# Appendix A. Effective cutoffs and single-point extrapolation of the MP2 energy of the electron gas

## A.1 Premises and conventions

Hartree atomic units are used. The derivation rests on five premises.

1. **System.** $N$ electrons, half of each spin, fill a periodic cubic cell of volume $\Omega$ with a neutralising background. The density is $n=N/\Omega=3/(4\pi r_s^3)$. The interaction has Fourier coefficients $v(\mathbf q)=4\pi/q^2$ for $\mathbf q\ne0$, and $v(0)=0$.
2. **Reference.** The reference is the closed-shell determinant in which the plane waves with $k\le k_F$ are doubly occupied. In the thermodynamic limit $n=k_F^3/(3\pi^2)$, so that $k_F=(9\pi/4)^{1/3}/r_s$.
3. **Method.** The correlation energy is that of second-order Møller–Plesset theory (MP2). The zeroth-order Hamiltonian is the sum of the Fock operators, and its excitation energies are taken to be nonzero.
4. **Basis.** A basis with cutoff $k_c$ holds all plane waves with $k\le k_c$. Its size $M$ counts spin orbitals, the occupied ones included. With $x=k_c/k_F$, the thermodynamic limit gives $M/N=x^3$.
5. **Order of limits.** Section A.2 holds at finite $N$. From Section A.3 on, the thermodynamic limit is taken first, at fixed $r_s$ and $k_c$, and the result is then expanded for large $x$ at fixed $r_s$.

## A.2 Masked amplitudes

The reference is invariant under translations, so its Fock operator is diagonal in plane waves, with eigenvalues

$$
\varepsilon(\mathbf k)=\frac{k^2}{2}-\frac1\Omega\sum_{k'\le k_F}v(\mathbf k-\mathbf k').\tag{A1}
$$

The sum runs over occupied states. Neither the orbitals nor their energies therefore depend on the cutoff, provided that $k_c\ge k_F$.

The interaction conserves total momentum. Single excitations change it and do not couple to the reference. The double excitations that do couple take occupied states $\mathbf k_1,\mathbf k_2$ to virtual states

$$
\mathbf k_a=\mathbf k_1+\mathbf q,\qquad \mathbf k_b=\mathbf k_2-\mathbf q ,
$$

at the zeroth-order cost $\Delta=\varepsilon(\mathbf k_a)+\varepsilon(\mathbf k_b)-\varepsilon(\mathbf k_1)-\varepsilon(\mathbf k_2)$. Each excited determinant is an eigenfunction of the zeroth-order Hamiltonian, so the first-order equations do not couple different amplitudes. If electron 1 has spin up and electron 2 spin down, there is no exchange integral, and the amplitude and the opposite-spin energy are

$$
t_{\mathbf k_1\mathbf k_2\mathbf q}=-\frac{v(\mathbf q)}{\Omega\,\Delta},\qquad
E_{\rm os}=\frac1\Omega\sum_{\mathbf k_1,\mathbf k_2,\mathbf q}v(\mathbf q)\,t_{\mathbf k_1\mathbf k_2\mathbf q}
=-\frac1{\Omega^2}\sum_{\mathbf k_1,\mathbf k_2,\mathbf q}\frac{v(\mathbf q)^2}{\Delta}.\tag{A2}
$$

The sum covers the excitations for which both $\mathbf k_a$ and $\mathbf k_b$ are unoccupied members of the basis. Same-spin amplitudes have the same denominators, with $v(\mathbf q)$ replaced by $v(\mathbf q)-v(\mathbf k_a-\mathbf k_2)$.

Let one calculation be done in a parent basis with cutoff $k_{\max}$. A *mask* keeps a subset of its amplitudes and sets the others to zero. The *orbital mask* with effective cutoff $k_c$, where $k_F\le k_c\le k_{\max}$, keeps those with $k_a\le k_c$ and $k_b\le k_c$. These are the excitations of the basis with cutoff $k_c$. By (A1) and (A2), each has the same integral and the same denominator in both bases. **The orbital mask thus reproduces the MP2 amplitudes and energy of every smaller basis exactly**, for both spin couplings and at any $N$.

To define further masks, introduce the total momentum of the pair and its relative momenta before and after the excitation:

$$
\mathbf P=\mathbf k_1+\mathbf k_2,\qquad
\boldsymbol\kappa=\tfrac12(\mathbf k_1-\mathbf k_2),\qquad
\mathbf p=\tfrac12(\mathbf k_a-\mathbf k_b)=\mathbf q+\boldsymbol\kappa .
$$

Then $\mathbf k_a=\mathbf P/2+\mathbf p$ and $\mathbf k_b=\mathbf P/2-\mathbf p$. A mask is called *spherical* if, for each occupied pair, it keeps an intersection or a union of balls $\lvert\mathbf q+\mathbf c\rvert\le k_c$ whose offsets obey $c\le k_F$. Three such masks are treated here.

| Mask | Amplitude kept if | Offsets $\mathbf c$ |
|---|---|---|
| orbital (orb) | $k_a\le k_c$ and $k_b\le k_c$ | $\mathbf k_1$ and $-\mathbf k_2$ |
| momentum transfer (mt) | $q\le k_c$ | $0$ |
| relative momentum (rel) | $p\le k_c$ | $\boldsymbol\kappa$ |

The virtual momenta differ from $\pm\mathbf q$, and from $\pm\mathbf p$, by vectors no longer than $k_F$. The parent calculation therefore contains every amplitude needed by the last two masks if $k_c\le k_{\max}-k_F$.

## A.3 The truncation error as an integral

At finite $N$ the summand of (A2) falls as $q^{-6}$, so the sum has a complete-basis limit $E_{\rm os}(\infty)$. The error per electron of a mask is

$$
\delta=\frac{E_{\rm os}(\text{mask})-E_{\rm os}(\infty)}{N}
=\frac1{N\Omega^2}\sum_{\text{omitted}}\frac{v(\mathbf q)^2}{\Delta}.\tag{A3}
$$

The thermodynamic limit is taken of this sum over omitted excitations. They have $q>k_c-k_F$, so the singularity of $v$ at the origin does not enter.

From here on, $\mathbf k_1,\mathbf k_2,\mathbf k_a,\mathbf k_b,\mathbf q,\mathbf p,\mathbf P,\boldsymbol\kappa$ and $\mathbf c$ are measured in units of $k_F$. An excitation omitted by the orbital mask has one virtual momentum above $x$. Since $P\le2$, the other lies above $x-2$. For the other two masks both lie above $x-1$. We take $x\ge3$ for the orbital mask and $x\ge2$ for the other two. Both final states are then unoccupied, and the Pauli principle puts no further restriction on (A3).

**The denominator.** Replacing the sum in (A1) by an integral gives

$$
\frac{\varepsilon(k)}{k_F^2}=\frac{k^2}{2}-2\lambda F(k),\qquad \lambda=\frac1{\pi k_F},
$$

where

$$
F(k)=\frac1{4\pi}\int_{k'\le1}\frac{d^3k'}{\lvert\mathbf k-\mathbf k'\rvert^2}
=\frac1{2k}\int_0^1k'\ln\left\lvert\frac{k+k'}{k-k'}\right\rvert dk'
=\frac12+\frac{1-k^2}{4k}\ln\left\lvert\frac{1+k}{1-k}\right\rvert .\tag{A4}
$$

The first form shows that $F(k)\le1/[3(k-1)^2]$ for $k>1$. The last shows that $F\ge\frac12$ inside the Fermi sphere and $F\le\frac12$ outside, so $\Delta>0$ and every term of (A3) is positive. The mean of $F$ over the Fermi sphere follows from an integration by parts:

$$
\langle F\rangle=\frac12+\frac34\int_0^1k(1-k^2)\ln\frac{1+k}{1-k}\,dk
=\frac12+\frac38\int_0^1(1-k^2)\,dk=\frac34 .\tag{A5}
$$

Write $\mathbf q=q\,\mathbf e$ with a unit vector $\mathbf e$, and define

$$
u=\mathbf e\cdot\mathbf k_1,\qquad w=-\mathbf e\cdot\mathbf k_2,\qquad b=u+w,\qquad
\sigma=2\lambda\,[F(k_1)+F(k_2)] .
$$

Then $k_a^2=q^2+2qu+k_1^2$ and $k_b^2=q^2+2qw+k_2^2$, and the scaled denominator is

$$
D=\frac{\Delta}{k_F^2}=q^2+bq+\sigma-2\lambda\,[F(k_a)+F(k_b)]
=q^2+bq+\sigma+O(q^{-2}).\tag{A6}
$$

**The sums.** Each sum over occupied momenta becomes $N/2$ times an average over the unit ball. The sum over $\mathbf q$ becomes $\Omega k_F^3(2\pi)^{-3}\int d^3q$. Every ball of a spherical mask contains the origin, because $c\le1<x$. A ray along $\mathbf e$ therefore leaves the kept region once, at a distance $Q$ that depends on $\mathbf k_1$, $\mathbf k_2$ and $\mathbf e$. Collecting the factors,

$$
\delta=\frac{n}{4}\,\frac{(4\pi)^2\,4\pi}{(2\pi)^3k_F^3}\,\langle T\rangle=\frac{2}{3\pi^2}\,\langle T\rangle,\qquad
T=\int_Q^\infty\frac{dq}{q^2D},\qquad A=\frac{2}{9\pi^2}.\tag{A7}
$$

The brackets denote the average over $\mathbf k_1$, $\mathbf k_2$ and the direction $\mathbf e$. The mask enters (A7) through $Q$.

## A.4 Expansion for a large cutoff

Since $b$ and $\sigma$ are bounded, (A6) can be inverted uniformly in the occupied momenta:

$$
\frac1{q^2D}=\frac1{q^4}\left[1-\frac bq+\frac{b^2-\sigma}{q^2}+O(q^{-3})\right].
$$

Integration term by term gives

$$
T=\frac1{3Q^3}-\frac{b}{4Q^4}+\frac{b^2-\sigma}{5Q^5}+O(Q^{-6}).\tag{A8}
$$

By the triangle inequality, each ball of a spherical mask contains the ball $q\le x-1$ and lies within the ball $q\le x+1$. Intersections and unions inherit this property, so $x-1\le Q\le x+1$. Equations (A7) and (A8) then give

$$
\delta=\frac{A}{x^3}\left[1+O(x^{-1})\right].\tag{A9}
$$

**All spherical masks share this $k_c^{-3}$ term.** It equals $AN/M$ and does not depend on $r_s$ at fixed $M/N$.

The next terms depend on the position of the boundary. For a single ball, split the offset into its component $s=\mathbf e\cdot\mathbf c$ along the ray and its squared transverse part $\tau=c^2-s^2$. The boundary condition $(Q+s)^2+\tau=x^2$ has the positive root

$$
Q=\sqrt{x^2-\tau}-s=x-s-\frac{\tau}{2x}+O(x^{-3}).\tag{A10}
$$

The powers needed in (A8) are

$$
\frac{x^3}{Q^3}=1+\frac{3s}{x}+\frac{6s^2+\frac32\tau}{x^2}+O(x^{-3}),\qquad
\frac{x^4}{Q^4}=1+\frac{4s}{x}+O(x^{-2}),
$$

and $x^5/Q^5=1+O(x^{-1})$. Inserting them and averaging yields

$$
\delta=\frac{A}{x^3}\left[1+\frac{c_1}{x}+\frac{c_2}{x^2}+O(x^{-3})\right],\tag{A11}
$$

with

$$
c_1=\left\langle3s-\tfrac34b\right\rangle,\qquad
c_2=\left\langle6s^2+\tfrac32\tau-3bs+\tfrac35(b^2-\sigma)\right\rangle .\tag{A12}
$$

**Moments.** The slice of the unit ball at height $u$ is a disc of squared radius $1-u^2$. Hence $u$ and $w$ are independent variables on $[-1,1]$, each with the even density

$$
f(u)=\tfrac34(1-u^2).
$$

At given $u$, the mean squared transverse momentum on that disc is $(1-u^2)/2$. It follows that

$$
\langle u\rangle=\langle b\rangle=0,\qquad
\langle u^2\rangle=\tfrac15,\qquad
\langle b^2\rangle=\tfrac25,\qquad
\langle k_{1\perp}^2\rangle=\tfrac25 ,
$$

and (A5) gives $\langle\sigma\rangle=3\lambda$. Equation (A12) reduces to

$$
c_1=3\langle s\rangle,\qquad
c_2=\left\langle6s^2+\tfrac32\tau-3bs\right\rangle+\frac6{25}-\frac{9\lambda}{5}.\tag{A13}
$$

The $k_c^{-4}$ term is thus fixed by the mean inward displacement $\langle s\rangle$ of the boundary. The exchange part of the orbital energies first appears at order $k_c^{-5}$, with the same coefficient for all three masks.

## A.5 Momentum-transfer and relative-momentum masks

For the momentum-transfer mask $s=\tau=0$, and (A13) gives

$$
c_1^{\rm mt}=0,\qquad c_2^{\rm mt}=\frac6{25}-\frac{9\lambda}{5}.\tag{A14}
$$

For the relative-momentum mask $s=\mathbf e\cdot\boldsymbol\kappa=b/2$, whose mean vanishes. The terms $6s^2$ and $-3bs$ cancel each other. The transverse part is $\tau=\lvert\mathbf k_{1\perp}-\mathbf k_{2\perp}\rvert^2/4$. Its cross term averages to zero, leaving $\langle\tau\rangle=\frac14(\frac25+\frac25)=\frac15$. Therefore

$$
c_1^{\rm rel}=0,\qquad c_2^{\rm rel}=\frac3{10}+\frac6{25}-\frac{9\lambda}{5}=\frac{27}{50}-\frac{9\lambda}{5}.\tag{A15}
$$

For both masks the term that follows $k_c^{-3}$ is of order $k_c^{-5}$.

## A.6 The orbital mask

The orbital mask keeps the intersection of two balls, so $Q$ is the smaller of two roots of the form (A10). One has $s=u$ and $\tau=k_{1\perp}^2$, and the other has $s=w$ and $\tau=k_{2\perp}^2$.

We select the root with the larger $s$. Since $0\le x-\sqrt{x^2-\tau}\le1/x$, this choice is correct whenever $\lvert u-w\rvert>1/x$. The remaining configurations have probability $O(x^{-1})$. In them $Q$ is misplaced by at most $1/x$, which changes $x^3T$ by $O(x^{-2})$. Their total effect is $O(x^{-3})$ and belongs to the remainder of (A11). Equation (A13) therefore applies with

$$
s=\max(u,w)=\tfrac12b+\tfrac12\lvert u-w\rvert .\tag{A16}
$$

**First order.** The distance $\lvert u-w\rvert$ is the length of the set of points $z$ lying between $u$ and $w$. A given $z$ lies between them with probability $2G(z)[1-G(z)]$, where

$$
G(z)=\int_{-1}^zf(u)\,du=\frac12+\frac{3z-z^3}{4}.
$$

With $\langle b\rangle=0$, this gives

$$
\langle s\rangle=\int_{-1}^1G(1-G)\,dz
=\int_{-1}^1\left[\frac14-\left(\frac{3z-z^3}{4}\right)^2\right]dz
=\frac12-\frac18\left(3-\frac65+\frac17\right)=\frac9{35}.\tag{A17}
$$

Hence $c_1^{\rm orb}=\frac{27}{35}$. Because $u-w=\mathbf e\cdot\mathbf P$, the coefficient can also be written as $\frac32\langle\lvert\mathbf e\cdot\mathbf P\rvert\rangle$. The term arises from the total momentum of the pair, which separates the centres of the two balls. The displacement of either ball alone averages to zero, but in each direction their intersection ends at the nearer surface.

**Second order.** Three more averages are needed. The distribution is unchanged by $(u,w)\to(-u,-w)$, which turns the maximum into minus the minimum. The two therefore have equal mean squares, and their squares add up to $u^2+w^2$, so $\langle s^2\rangle=\frac15$.

Under the same reflection $b\lvert u-w\rvert$ is odd, so (A16) gives $\langle bs\rangle=\frac12\langle b^2\rangle=\frac15$.

The selection of the root depends on $u$ and $w$ and not on the transverse momenta. At given $s$ the mean of $\tau$ is thus still $(1-s^2)/2$, and $\langle\tau\rangle=\frac25$. Inserting the three averages in (A13),

$$
c_2^{\rm orb}=\frac65+\frac35-\frac35+\frac6{25}-\frac{9\lambda}{5}=\frac{36}{25}-\frac{9\lambda}{5}.
$$

By Section A.2 the orbital mask is equivalent to a basis of $M=Nx^3$ spin orbitals. The opposite-spin error per electron of that basis is

$$
\boxed{\;\delta_{\rm orb}=\frac{2}{9\pi^2}\left[\frac NM+\frac{27}{35}\left(\frac NM\right)^{4/3}
+\left(\frac{36}{25}-\frac{9\lambda}{5}\right)\left(\frac NM\right)^{5/3}+O\!\left(\frac{N^2}{M^2}\right)\right]\;}\tag{A18}
$$

Dividing by the momentum-transfer error at the same cutoff cancels $\lambda$ to this order:

$$
\frac{\delta_{\rm orb}}{\delta_{\rm mt}}=1+\frac{27}{35}\frac{k_F}{k_c}+\frac65\frac{k_F^2}{k_c^2}+O\!\left(\frac{k_F^3}{k_c^3}\right).\tag{A19}
$$

**Requiring both virtual states to lie inside $k_c$ multiplies the opposite-spin error, to first order, by $1+c_1^{\rm orb}k_F/k_c$.** This is an $M^{-4/3}$ term in the energy, and it is absent for the other two masks.

## A.7 Same-spin pairs

For equal spins the direct and exchange momentum transfers are $\mathbf p-\boldsymbol\kappa$ and $\mathbf p+\boldsymbol\kappa$. A sum over ordered occupied and ordered virtual pairs counts each determinant four times, and there are two spin directions. The factor $q^{-4}$ of the opposite-spin summand is therefore replaced by

$$
\frac12\left[\frac1{\lvert\mathbf p-\boldsymbol\kappa\rvert^2}-\frac1{\lvert\mathbf p+\boldsymbol\kappa\rvert^2}\right]^2
=\frac{8\,(\mathbf p\cdot\boldsymbol\kappa)^2}{p^8}+O(p^{-8}).
$$

The mean square of one component of $\boldsymbol\kappa$ is $\langle b^2\rangle/4=\frac1{10}$, so the leading term averages to $4/(5p^6)$. Also $D=p^2+O(1)$, and the boundary of any spherical mask lies at $p=x+O(1)$. The same-spin error per electron is then

$$
\delta_{\rm ss}=\frac{2}{3\pi^2}\int_x^\infty\frac{4\,dp}{5p^6}+O(x^{-6})=\frac{12}{25}\frac{A}{x^5}+O(x^{-6}).\tag{A20}
$$

The total MP2 error thus has the same $k_c^{-3}$ and $k_c^{-4}$ terms as the opposite-spin error, with $c_2$ increased by $\frac{12}{25}$.

## A.8 Single-point extrapolation

One parent calculation supplies the masked opposite-spin energy per electron, $e(x)$, at every admissible effective cutoff. Take two cutoffs, $x$ and $\rho x$, with fixed $0<\rho<1$. The combination that removes an $x^{-3}$ term is

$$
e_{\rm ext}=\frac{e(x)-\rho^3e(\rho x)}{1-\rho^3}.\tag{A21}
$$

Its weights add up to one, so its error is the same combination of $\delta(x)$ and $\delta(\rho x)$. A term $x^{-m}$ of $\delta$ is multiplied by $R_m=(1-\rho^{3-m})/(1-\rho^3)$. Cancelling the common factor $1-\rho$ gives

$$
R_3=0,\qquad R_4=-\frac1{\rho(1+\rho+\rho^2)},\qquad R_5=-\frac{1+\rho}{\rho^2(1+\rho+\rho^2)},
$$

and the error left after extrapolation is

$$
\delta_{\rm ext}=A\left[\frac{c_1R_4}{x^4}+\frac{c_2R_5}{x^5}\right]+O(x^{-6}).\tag{A22}
$$

For the orbital mask the leading residual is negative, so at large $x$ the extrapolated energy lies below the complete-basis limit. Since $\rho(1+\rho+\rho^2)<3$, more than a third of the $x^{-4}$ term survives in magnitude, whichever $\rho$ is chosen. For the other two masks $c_1=0$ and the residual is $O(x^{-5})$, with $x$ limited to $k_{\max}/k_F-1$.

The orbital mask reaches the same order if its cutoff is shifted by the mean displacement (A17). Define

$$
\tilde x=x-\frac9{35}=x-\frac{c_1}{3},
$$

with the coefficients $c_1$ and $c_2$ of that mask. Then

$$
\frac1{x^3}=\frac1{\tilde x^3}-\frac{c_1}{\tilde x^4}+\frac{2c_1^2}{3\tilde x^5}+O(\tilde x^{-6}),\qquad
\frac{c_1}{x^4}=\frac{c_1}{\tilde x^4}-\frac{4c_1^2}{3\tilde x^5}+O(\tilde x^{-6}).
$$

The fourth-order terms cancel in (A11), leaving

$$
\delta_{\rm orb}=\frac{A}{\tilde x^3}\left[1+\frac{\tilde c_2}{\tilde x^2}+O(\tilde x^{-3})\right],\qquad
\tilde c_2=c_2-\frac23c_1^2 .\tag{A23}
$$

If the weight $\rho$ in (A21) is replaced by the ratio $\tilde\rho$ of the two shifted cutoffs, the leading residual is $A\tilde c_2R_5(\tilde\rho)/\tilde x^5$. This extrapolation can use the parent basis up to its full cutoff.

## A.9 Numerical illustration

Take $r_s$ = 5 and $M/N$ = 50. Then $k_F$ = 0.384 bohr$^{-1}$, $\lambda$ = 0.829, $x$ = 3.68 and $k_c$ = 1.41 bohr$^{-1}$. The prefactor is $A$ = 613 meV. The table lists the terms of (A11) at this cutoff, in meV per electron. All energies below are opposite-spin values of the displayed terms, without the remainders.

| Mask | $c_2$ | $x^{-3}$ term | $x^{-4}$ term | $x^{-5}$ term | Sum |
|---|---|---|---|---|---|
| orbital | -0.053 | 12.25 | 2.57 | -0.05 | 14.77 |
| momentum transfer | -1.253 | 12.25 | 0 | -1.13 | 11.12 |
| relative momentum | -0.953 | 12.25 | 0 | -0.86 | 11.39 |

The first-order factor $1+c_1^{\rm orb}k_F/k_c$ is 1.209. The $x^{-5}$ term of the orbital mask is small at this density because $9\lambda/5$ = 1.49 nearly cancels the constant part of $c_2^{\rm orb}$, which is 1.44.

Dividing the expansion (A11) by its common leading term $A/x^3$ leaves $1+c_1/x+c_2/x^2$, which is plotted without the remainder against $k_F/k_c$ for $r_s$ = 5 and $x\ge3$. All three masks tend to 1 at large cutoff, but the orbital mask does so from above, almost along a straight line of slope $c_1^{\rm orb}$ = 0.771. The other two have $c_1=0$, so they start with zero slope and, at this density, fall below 1 quadratically.

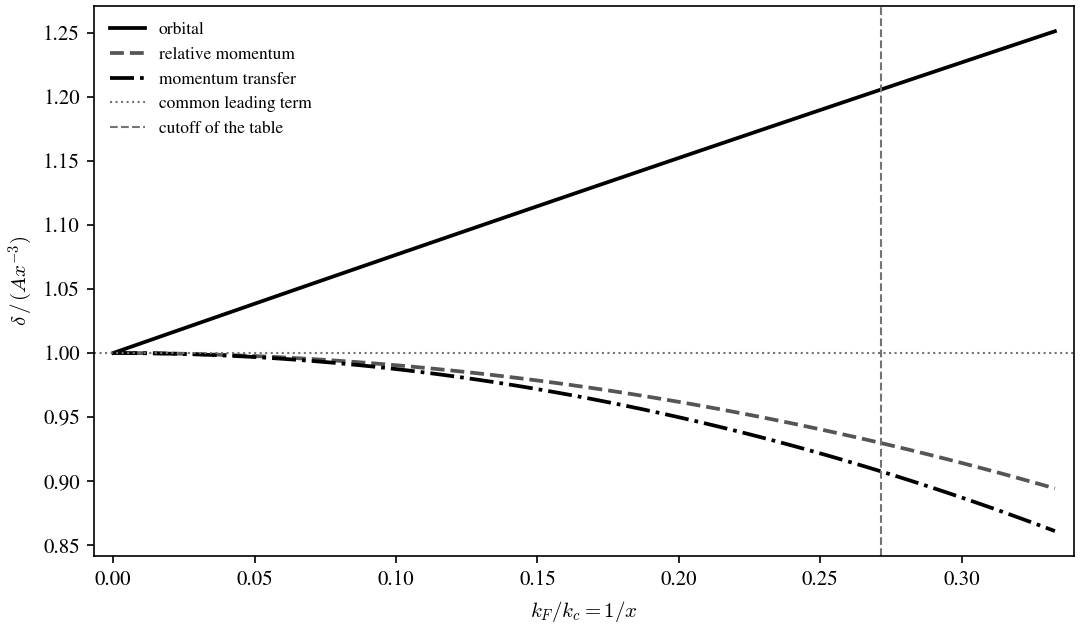

The last two rows need a parent basis with $M/N=(x+1)^3$ = 103. If the parent basis itself has $M/N$ = 50, those masks extend to an effective cutoff of 2.68 $k_F$, where their common leading error is 31.7 meV.

Finally, let the calculation with $M/N$ = 50 be masked down to the basis with $M/N$ = 30, whose cutoff is 3.11 $k_F$. Then $\rho$ = 0.843, $R_4$ = −0.464 and $R_5$ = −1.01. Extrapolation in $1/M$ by (A21) leaves, according to (A22), an $x^{-4}$ residual of -1.19 meV and an $x^{-5}$ residual of 0.05 meV per electron. With the shifted cutoffs, $\tilde x$ = 3.43, $\tilde\rho$ = 0.832 and $\tilde c_2$ = −0.449. The fourth-order residual then vanishes, and the leading residual is the fifth-order term of 0.61 meV per electron.